\section*{Three-mask decomposition: the claim}

A layout $L$ is a set of $n$ disjoint rectilinear polygons, called features, each given by its corners in integer coordinates. Two features conflict when their Euclidean distance is less than the same-mask spacing $d$. The conflict graph $C(L)$ has one vertex per feature and one edge per conflicting pair. A $k$-mask assignment without stitches puts each whole feature on one of $k$ labelled masks, with conflicting features on different masks. It is therefore a proper $k$-colouring of $C(L)$.

We shall prove that deciding whether a three-mask assignment exists is NP-complete, even when $C(L)$ is planar. The first attempt below is wrong, and its failure shows what the proof has to supply.

The problem is in NP: a proposed assignment is checked in polynomial time by comparing squared distances between polygon sides with $d^2$. For hardness we use two known theorems.
\begin{enumerate}
\item Three-colourability of planar graphs of maximum degree four is NP-complete (Garey, Johnson and Stockmeyer).
\item Such a graph with $n$ vertices can be drawn in polynomial time on a square grid of side $O(n)$, with vertices at grid points and edges along grid lines, so that the paths meet nowhere except at common end vertices.
\end{enumerate}

Take such a graph $G$, drop isolated vertices, and draw it at grid pitch $p$. Call the segment between neighbouring grid points a step. Choose a line width $w$ and a gap $g$, both positive even integers, with $g<d$ and an even pitch $p\ge w+g$. Replace each step by a rectangle of width $w$ that extends $w/2$ past both ends. For each edge of $G$, cut a length $g$ out of the middle of one of its steps. What remains is one polygon $F_v$ for each vertex $v$, and every edge $uv$ leaves a gap $g$ between $F_u$ and $F_v$.

The examples use a model process with the assumed values $w=20$~nm, $g=30$~nm and $d=60$~nm.

\section*{A wrong attempt}

\textbf{The argument in this section is wrong.} To save area, take the smallest allowed pitch, $p_0=w+g=50$~nm. Every edge of $G$ has its gap, and the drawing has no crossings, so
\begin{equation}
C(L)=G \qquad \text{(wrong)}.
\label{eq:faulty}
\end{equation}
Three masks would then suffice for $L$ if and only if $G$ is three-colourable.

Apply this to a ladder: two rows of $m\ge2$ vertices, $n=2m$, with horizontal and vertical neighbours joined by single steps. At pitch $p_0$ each feature is a square of side $w$. An exhaustive search that measures the spacings in this layout rejects all $3^n$ candidate assignments, for the reason derived next. The attempt concludes that
\begin{equation}
\text{the ladder is not three-colourable} \qquad \text{(wrong)}.
\label{eq:wrong}
\end{equation}

\section*{The symptom}

Colour the ladder like a chessboard. Every edge joins a black vertex to a white one, so two colours suffice and \eqref{eq:wrong} is false.

A conflict count locates the trouble. The ladder has $m$ rungs and $2(m-1)$ rail edges, $3m-2$ edges in all. In the layout, squares two columns apart are separated by at least $w+2g=80$~nm and do not conflict. Diagonal neighbours, however, are separated corner to corner by
\begin{equation}
\sqrt{2}\,g=42.4~\text{nm}<d .
\label{eq:diag}
\end{equation}
Each of the $m-1$ cells thus gains two unintended conflicts, giving $5m-4$ in all. The four squares of a cell conflict pairwise: they form the complete graph $K_4$, which needs four masks. A planarity test would miss the fault, because copies of $K_4$ glued in a chain along single edges form a planar graph.

\section*{The faulty line}

The faulty line is \eqref{eq:faulty}. The gaps establish the inclusion $G\subseteq C(L)$, but nothing was proved about pairs that $G$ does not join. Absence of crossings keeps polygons disjoint; it does not keep them a distance $d$ apart. Besides the corners in \eqref{eq:diag}, features running side by side on neighbouring tracks are $p_0-w=g$ apart, and conflict whether or not $G$ joins them.

With the inclusion alone, a mask assignment still yields a colouring of $G$, but a colouring of $G$ need not yield a mask assignment. A reduction needs both directions.

\section*{The mended derivation}

Leave $p$ free, and let $u$ and $v$ be distinct, non-adjacent vertices. Take a point of $F_u$ and a point of $F_v$. Each lies in the rectangle of some step. The two steps belong to different edges, since the material along one edge belongs to its two end vertices, which are adjacent. Two cases remain.

\emph{The steps share no grid point.} They are then at least $p$ apart in $x$ or in $y$. Each rectangle reaches $w/2$ beyond its step, so the points are at least $p-w$ apart.

\emph{The steps share a grid point.} That point is a vertex $z$, since paths meet nowhere else. Neither $u$ nor $v$ is $z$, or they would be adjacent. Both points therefore lie beyond cuts in these steps, at least $(p+g)/2$ from $z$ along their respective steps. For opposite steps their distance is at least $p+g$, which exceeds $p-w$. For perpendicular steps their offsets in $x$ and in $y$ are each at least $(p+g)/2-w/2$, so their distance is at least $(p+g-w)/\sqrt{2}$.

Together the cases give
\begin{equation}
\operatorname{dist}(F_u,F_v)\ge D(p)=\min\left(p-w,\ \frac{p+g-w}{\sqrt{2}}\right).
\label{eq:bound}
\end{equation}
Now choose
\begin{equation}
p_1=w+2d,\qquad D(p_1)=\min\left(2d,\ \frac{2d+g}{\sqrt{2}}\right)>d .
\label{eq:pitch}
\end{equation}
In the model, $p_1=140$~nm and $D(p_1)=106$~nm. Non-adjacent vertices now give no conflict, while adjacent ones keep their gap $g<d$. Hence $C(L)=G$ holds at pitch $p_1$, and $C(L)$ is planar.

The pitch $p$ runs upward from the faulty value $p_0=50$~nm in the plot, which shows the two bounds whose minimum is $D(p)$, at fixed $w=20$~nm and $g=30$~nm. At $p_0$ both lie below $d=60$~nm; the bound for perpendicular steps reaches $d$ at $p=74.9$~nm, and the bound $p-w$ for steps with no shared grid point reaches it at $p=w+d=80$~nm. Any larger pitch excludes unintended conflicts in the model, and $p_1$ does so with room to spare.

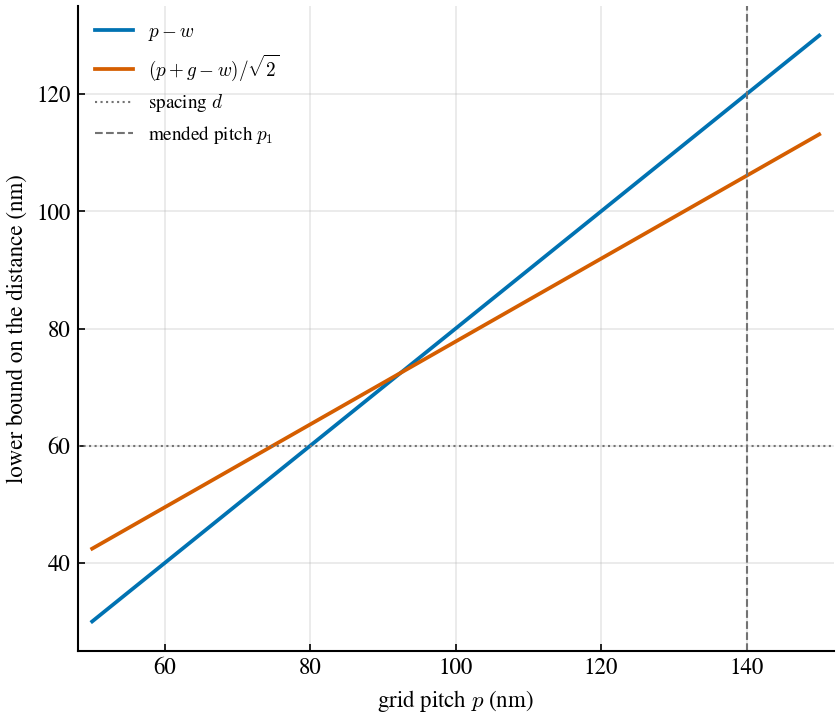

The drawing has $O(n^2)$ steps, each contributing a bounded number of corners with integer coordinates of size $O(np_1)$. The construction therefore takes polynomial time, and $L$ has a three-mask assignment if and only if $G$ is three-colourable. With membership in NP, this proves that \textbf{three-mask decomposition without stitches is NP-complete, even for planar conflict graphs}.

For two masks, run a breadth-first search in each component and assign masks by the parity of the depth. If an edge joins vertices of equal parity, it closes an odd cycle and no assignment exists; otherwise the assignment is valid. Given the conflict graph with its $e$ edges, this takes time $O(n+e)$. For a planar graph with $n\ge3$, the bound $e\le3n-6$ makes it $O(n)$.

\section*{The size of the error}

Take ladder clusters of 10, 20 and 40 features. In the mended layout the first column can receive 6 ordered pairs of masks. If a column has $(a,b)$ and the third mask is $c$, the next column can have $(b,a)$, $(b,c)$ or $(c,a)$. The numbers of candidates $N$ and of valid assignments $K$ are therefore
\begin{equation}
N=3^n,\qquad K=6\cdot3^{m-1}=2\cdot3^{n/2}.
\label{eq:count}
\end{equation}
Each of the three continuations repeats a mask across a diagonal, so the faulty layout loses all $K$ assignments.

Let the exhaustive search try candidates in uniformly random order, without repetition, and stop at the first valid one. On the faulty layout it makes all $N$ trials. On the mended layout each of the $N-K$ invalid candidates precedes all valid ones with probability $1/(K+1)$, so the mean number of trials is
\begin{equation}
M=1+\frac{N-K}{K+1}=\frac{N+1}{K+1}.
\label{eq:mean}
\end{equation}
The times in the table use an assumed cost of 1~ns per trial.

\begin{center}
\begin{tabular}{lccc}
\hline
Features $n$ & 10 & 20 & 40 \\
\hline
Intended conflicts & $13$ & $28$ & $58$ \\
Unintended conflicts, faulty & $8$ & $18$ & $38$ \\
Valid assignments, faulty & 0 & 0 & 0 \\
Valid assignments $K$, mended & $486$ & $1.18 \times 10^{5}$ & $6.97 \times 10^{9}$ \\
Trials $N$, faulty & $59049$ & $3.49 \times 10^{9}$ & $1.22 \times 10^{19}$ \\
Mean trials $M$, mended & $121$ & $2.95 \times 10^{4}$ & $1.74 \times 10^{9}$ \\
Time in s, faulty & $5.90 \times 10^{-5}$ & $3.49$ & $1.22 \times 10^{10}$ \\
Mean time in s, mended & $1.21 \times 10^{-7}$ & $2.95 \times 10^{-5}$ & $1.74$ \\
\hline
\end{tabular}
\end{center}

The slip turns a yes into a no at all three sizes, and it multiplies the search effort by $N/M$, which is $487$, $1.18 \times 10^{5}$ and $6.97 \times 10^{9}$ respectively. For 40 features the search spends $385$ years reaching the wrong verdict on the ladder, against a mean of $1.74$~s for the right one. The mended ladder is also two-colourable, so breadth-first search, which inspects each edge from both ends, assigns its masks in $2(3m-2)=116$ edge inspections.